PRECHARGE TIME OF A DRAM BITLINE PAIR

Result to be derived

Two bitlines start at VDD and 0. An equaliser of conductance G_e joins them, and a precharge transistor of conductance G_p joins each to VDD/2. Their voltage difference reaches d after

t_pre = C_BL ln(VDD/d) / (2G_e + G_p),

and stays below d afterwards.

1. Premises and conventions

(a) Each bitline is one node with voltage V₁ or V₂ and constant capacitance C_BL to ground. Wire resistance and capacitance between the two bitlines are set to zero.

(b) The conducting transistors are linear conductances: G_e between the bitlines, G_p from each bitline to an ideal source at VDD/2. Both are constant in sections 2 to 6. Section 7 lets them rise in time.

(c) Cells and sense amplifier are disconnected, so no other current reaches the bitlines.

(d) G_e ≥ 0, G_p ≥ 0, 2G_e + G_p > 0, and 0 < d < VDD.

(e) The transistors turn on at t = 0. Currents leaving a bitline count as positive.

Measure both voltages from the precharge level:

x₁ = V₁ − VDD/2,  x₂ = V₂ − VDD/2.

Since VDD/2 is constant, dx₁/dt = dV₁/dt and dx₂/dt = dV₂/dt. Also x₁ − x₂ = V₁ − V₂.

2. Node equations

The current leaving bitline 1 is G_e(x₁ − x₂) through the equaliser plus G_p x₁ through its precharge transistor. It equals the rate at which the capacitor loses charge, −C_BL dx₁/dt. The same balance holds for bitline 2 with the indices exchanged:

C_BL dx₁/dt = −G_e(x₁ − x₂) − G_p x₁   (1)
C_BL dx₂/dt = −G_e(x₂ − x₁) − G_p x₂   (2)

3. Difference and common mode

Define the difference D and the common-mode deviation m:

D = x₁ − x₂,  m = (x₁ + x₂)/2,
so x₁ = m + D/2 and x₂ = m − D/2.

Subtract (2) from (1). The equaliser terms give −G_e D − G_e D, the precharge terms −G_p D:

C_BL dD/dt = −(2G_e + G_p) D   (3)

Add (1) and (2) and halve. The equaliser terms cancel:

C_BL dm/dt = −G_p m   (4)

The factor 2 in (3) has a plain origin: charge passing through the equaliser leaves one bitline and enters the other, so it changes D twice. The same charge leaves the sum unchanged, which is why G_e is absent from (4).

4. Solution

Write λ = (2G_e + G_p)/C_BL. From (3),

d/dt [D exp(λt)] = (dD/dt + λD) exp(λt) = 0.

The bracket therefore keeps its initial value D₀:

D(t) = D₀ exp(−λt)   (5)

The same step applied to (4), with initial value m₀, gives

m(t) = m₀ exp(−G_p t/C_BL)   (6)

Full-swing start: V₁ = VDD and V₂ = 0, hence x₁ = VDD/2 and x₂ = −VDD/2. This gives D₀ = VDD and m₀ = 0. By (6), m stays zero, and the bitlines approach VDD/2 symmetrically:

V₁ = VDD/2 + (VDD/2) exp(−λt)
V₂ = VDD/2 − (VDD/2) exp(−λt)

5. Precharge time

Set D(t_pre) = d in (5) with D₀ = VDD:

VDD exp(−λ t_pre) = d
λ t_pre = ln(VDD/d)

t_pre = C_BL ln(VDD/d) / (2G_e + G_p)   (7)

Since λ > 0, D falls strictly with time, so D < d for every t > t_pre. At t_pre each bitline is d/2 away from VDD/2, because m = 0.

Two limits:

G_p = 0: t_pre = C_BL ln(VDD/d)/(2G_e). This is the discharge of two capacitors in series, C_BL/2, through G_e.

G_e = 0: t_pre = C_BL ln(VDD/d)/G_p. Each bitline relaxes separately through its own precharge transistor.

Role of the two conductances. If the start is not symmetric, m₀ ≠ 0, and (6) shows that this offset decays at the rate G_p/C_BL. With G_p = 0 it remains. The equaliser speeds up the removal of D, while the precharge transistors set the common level.

Sharing a fixed total conductance. Let G = G_e + 2G_p be the sum over the three transistors. Substituting G_e = G − 2G_p,

2G_e + G_p = 2G − 3G_p,  0 ≤ G_p ≤ G/2.

The sum runs from 2G, with all conductance in the equaliser, to G/2, with all of it in the precharge pair. For the difference alone, the first choice is 4 times as fast. It leaves any common-mode offset in place.

6. Energy of the full-swing precharge

The source at VDD/2 receives the current G_p(x₁ + x₂) = 2G_p m = 0. It thus exchanges no net charge with the pair: what one bitline delivers to it, the other takes.

With m = 0, x₁² + x₂² = D²/2. The heating powers are

equaliser: G_e D²
precharge pair: G_p(x₁² + x₂²) = G_p D²/2.

From (5),

∫₀^∞ D² dt = VDD²/(2λ) = C_BL VDD² / [2(2G_e + G_p)].

Multiplying and adding,

Q_e = G_e C_BL VDD² / [2(2G_e + G_p)]
Q_p = G_p C_BL VDD² / [4(2G_e + G_p)]
Q = Q_e + Q_p = C_BL VDD²/4   (8)

The conductances cancel from the total. They set the time and the equaliser's share, Q_e/Q = 2G_e/(2G_e + G_p).

Check by stored energy: the pair starts with C_BL VDD²/2 on one bitline and ends with 2 · (C_BL/2)(VDD/2)² = C_BL VDD²/4. The loss is C_BL VDD²/4, in agreement with (8).

7. Finite turn-on time

Let all conductances rise together, in proportion to t/t_r, until they reach G_e and G_p at t = t_r. They stay constant afterwards. Equations (1) to (4) hold at each instant with the momentary conductances, and m = 0 still solves (4). Equation (3) now integrates to

ln[VDD/D(t)] = ∫₀^t λ(t′) dt′.

For t ≥ t_r the ramp contributes λt_r/2 and the constant part λ(t − t_r), where λ is the final rate:

ln[VDD/D(t)] = λ(t − t_r/2).

Setting D = d gives

t_ramp = t_pre + t_r/2   (9)

This time lies after the ramp, as the step requires, if t_r ≤ 2t_pre.

8. Numerical illustration

Model bitline pair:

C_BL = 80 fF for each bitline
VDD = 1.1 V
d = 1 mV
G_e = 0.2 mA/V (assumed)
G_p = 0.1 mA/V (assumed)
t_r = 0.2 ns (assumed)

Decay conductance: 2G_e + G_p = 0.500 mA/V.

Time constant: 1/λ = C_BL/(2G_e + G_p) = 160 ps.

Number of time constants: ln(VDD/d) = 7.00.

Precharge time for abrupt turn-on, from (7):

t_pre = 1.12 ns.

With the equaliser removed and G_p unchanged, the same formula gives 5.60 ns.

The precharge time depends strongly on G_p when the equaliser is weak, but the curves draw together as G_e grows. They show t_pre from (7) against G_e for three values of G_p, with abrupt turn-on and with C_BL = 80 fF, VDD = 1.1 V and d = 1 mV held fixed.

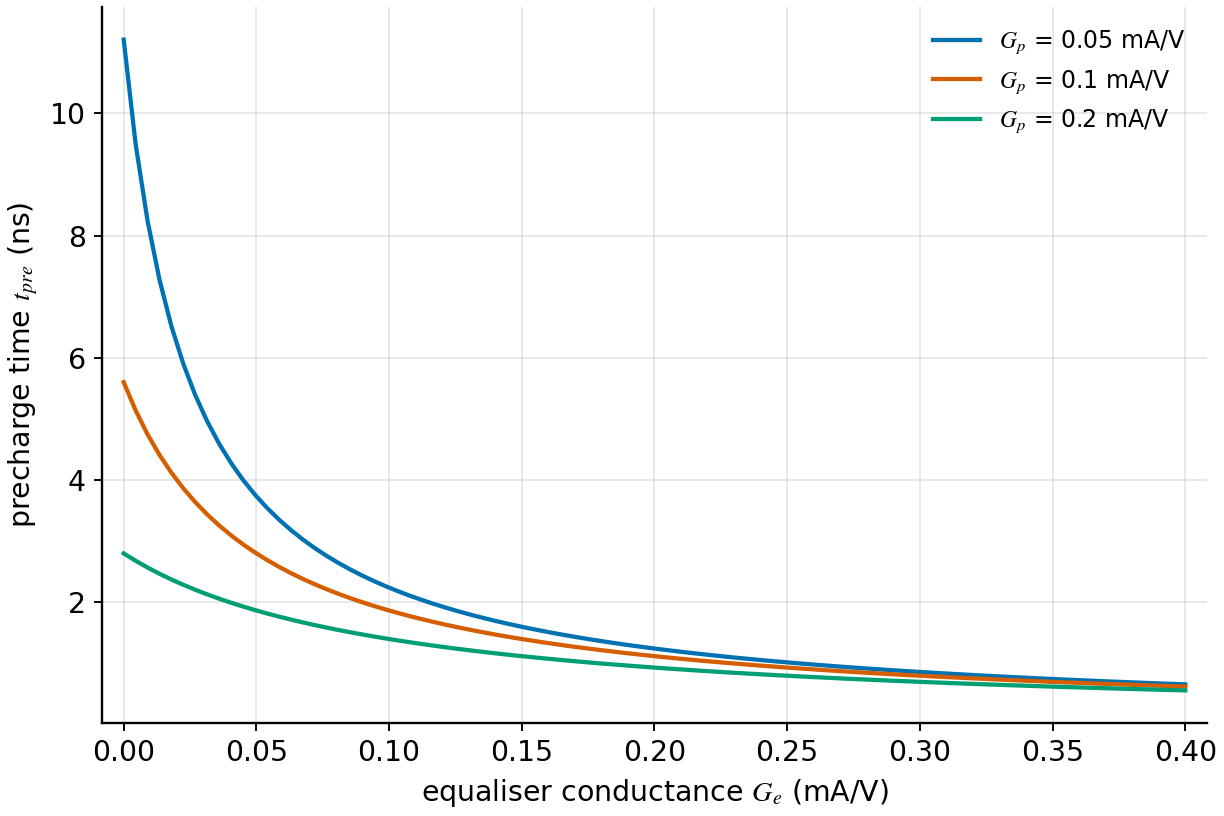

Heat of the complete equalisation, from (8): Q = 24.2 fJ, of which the fraction 0.800 arises in the equaliser.

With the assumed ramp, t_r < 2t_pre holds, and (9) gives the precharge time of this model pair:

t_ramp = 1.22 ns.